## Lotz ionisation rate: what the Maxwellian assumption carries

The assumption I examine is that the electron energies follow a Maxwellian. My test case is ionisation of Li$^+$ at $T=$ 20 eV, with $T$ in energy units throughout. The ion is at rest, the electrons are nonrelativistic, and the cross section for $q$ equivalent electrons with threshold $I$ is

$$\sigma(E)=\frac{a\,q\,\ln(E/I)}{E\,I}\quad(E>I),\qquad \sigma=0\quad(E\le I).$$

### Where the assumption enters

The rate coefficient is $S=\int_I^\infty \sigma(E)\,v(E)\,F(E)\,dE$, with $v=\sqrt{2E/m}$ and $F$ normalised to one. With $x=E/T$ and $u=I/T$, the Maxwellian is

$$F_M\,dE=\frac{2}{\sqrt\pi}\,\sqrt{x}\,e^{-x}\,dx .$$

The $\sqrt x$ in $F_M$ and the $\sqrt x$ in $v$ cancel the $1/x$ in $\sigma$. What remains is one integral, which I do by parts:

$$\int_u^\infty \ln(x/u)\,e^{-x}dx=\int_u^\infty\frac{e^{-x}}{x}dx=E_1(u).$$

Collecting the prefactors gives

$$S_M=\frac{a\,q}{I}\sqrt{\frac{8}{\pi mT}}\;E_1(I/T).$$

So the assumption supplies the weight $e^{-x}$ above threshold.

### Dropping it

I keep the density and the mean energy fixed, so $T$ is now defined by $\langle E\rangle=\tfrac32T$. I expand the energy distribution in the polynomials that are orthogonal under the weight $\sqrt x\,e^{-x}$:

$$F=F_M\left[1+c_2L_2(x)+\dots\right],\qquad L_2(x)=\frac{x^2}{2}-\frac{5x}{2}+\frac{15}{8}.$$

Here $L_2$ is the generalised Laguerre polynomial $L_2^{(1/2)}$. The term of degree one is absent because the mean energy is fixed. Projecting on $L_2$ gives the coefficient a direct meaning:

$$c_2=\frac{4}{15}\frac{\langle E^2\rangle}{T^2}-1 .$$

It is the fractional excess of $\langle E^2\rangle$ over the Maxwellian value $\tfrac{15}{4}T^2$. The minimum of $L_2$ is $-\tfrac54$, at $x=\tfrac52$, so the truncated distribution is nonnegative for $0\le c_2\le\tfrac45$.

For the rate I need two more integrals, again by parts:

$$\int_u^\infty x\ln(x/u)e^{-x}dx=e^{-u}+E_1(u),$$

$$\int_u^\infty x^2\ln(x/u)e^{-x}dx=(u+3)e^{-u}+2E_1(u).$$

Weighting them with the coefficients of $L_2$, I get

$$\frac{S}{S_M}=1+c_2K(u)+\dots,\qquad K(u)=\frac38+\left(\frac u2-1\right)\frac{e^{-u}}{E_1(u)} .$$

Since $E_1(u)<e^{-u}/u$, it follows for $u>2$ that $K>\tfrac38+\tfrac12u(u-2)$. The sensitivity therefore grows at least quadratically in $I/T$ at large $u$.

### Numbers for Li$^+$

I take the threshold from a variational model: fixed nucleus of charge $Z=3$, and both electrons in a 1s orbital of exponent $\zeta$ (in inverse Bohr radii). In rydbergs the energy is

$$\mathcal E(\zeta)=2\zeta^2-4Z\zeta+\tfrac54\zeta ,$$

with its minimum $-2\zeta^2$ at $\zeta=Z-\tfrac5{16}$. The one-electron ion left behind has energy $-Z^2$, so

$$I=\left[2\left(Z-\tfrac5{16}\right)^2-Z^2\right]\mathrm{Ry}.$$

| Quantity | Model value |
|---|---|
| $I$ | 74.1 eV |
| $u=I/T$ | 3.70 |
| $K(u)$ | 4.25 |

With $q=2$ and an assumed $a=$ 4 × 10⁻¹⁴ cm² eV², the Maxwellian rate coefficient is 8.76 × 10⁻¹¹ cm³/s. The relative correction does not depend on $a$ or $q$.

To fix $c_2$ I need a definite departure. I assume two equal electron populations, each Maxwellian, at $T(1\pm\delta)$ with an assumed $\delta=$ 0.2. That means 16 eV and 24 eV. The mean energy is unchanged, and $\langle E^2\rangle$ rises by the factor $1+\delta^2$, so $c_2=\delta^2=$ 0.0400.

**The first correction is $c_2K=$ +17.0 %.**

### Cross-check

For this mixture I can also average the closed formula at the two temperatures:

$$\frac{S}{S_M}=\frac{1}{2E_1(u)}\left[\frac{E_1\!\left(\frac{u}{1+\delta}\right)}{\sqrt{1+\delta}}+\frac{E_1\!\left(\frac{u}{1-\delta}\right)}{\sqrt{1-\delta}}\right].$$

Expanding in $\delta$, the odd terms cancel and the quadratic term is $\tfrac12\delta^2T^2S_M''(T)/S_M$. Differentiating $T^{-1/2}E_1(I/T)$ twice gives $\delta^2K(u)$, the same $K$ as before. The full average gives +16.7 %, so the terms beyond the first change the correction by less than a twentieth of itself.

At large $u$ the first correction falls increasingly short of the full average. Both are plotted against $u=I/T$ for the two-population mixture, with $\delta$ fixed at 0.2. At the marked value for Li$^+$ the two curves nearly coincide.

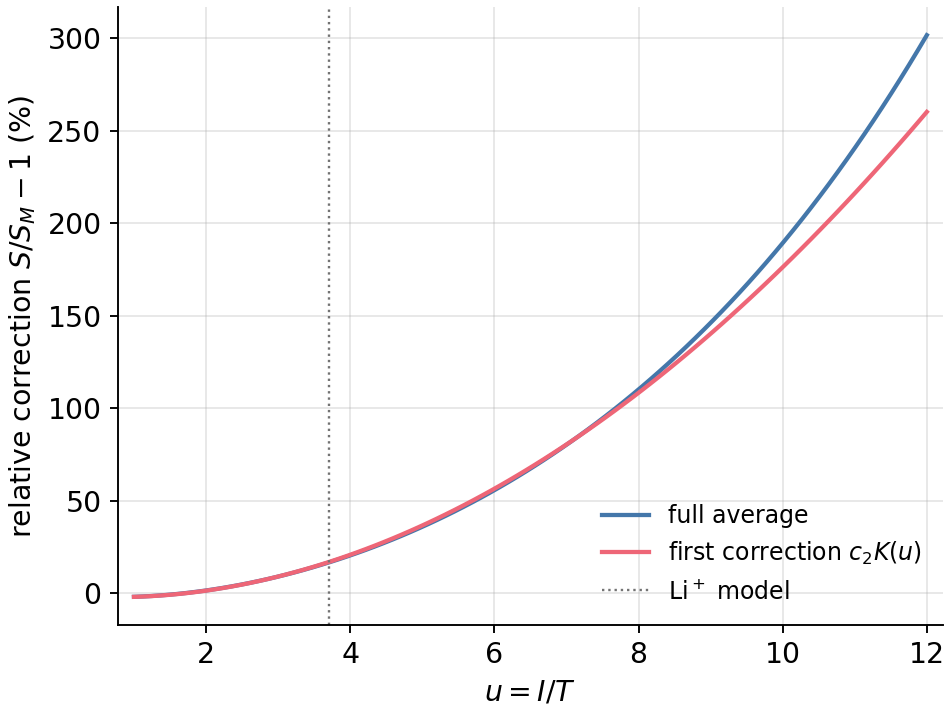

The sign can be read from $L_2$. Its upper zero is at $x=(5+\sqrt{10})/2=$ 4.08, just above the threshold $u$. The correction removes electrons between these two points and adds them at every higher energy, where the logarithm is larger.

I can also turn the result round. To keep the first correction below 5 % in this model, $\langle E^2\rangle$ must match its Maxwellian value to within 1.2 %. Matching the mean energy alone does not secure that.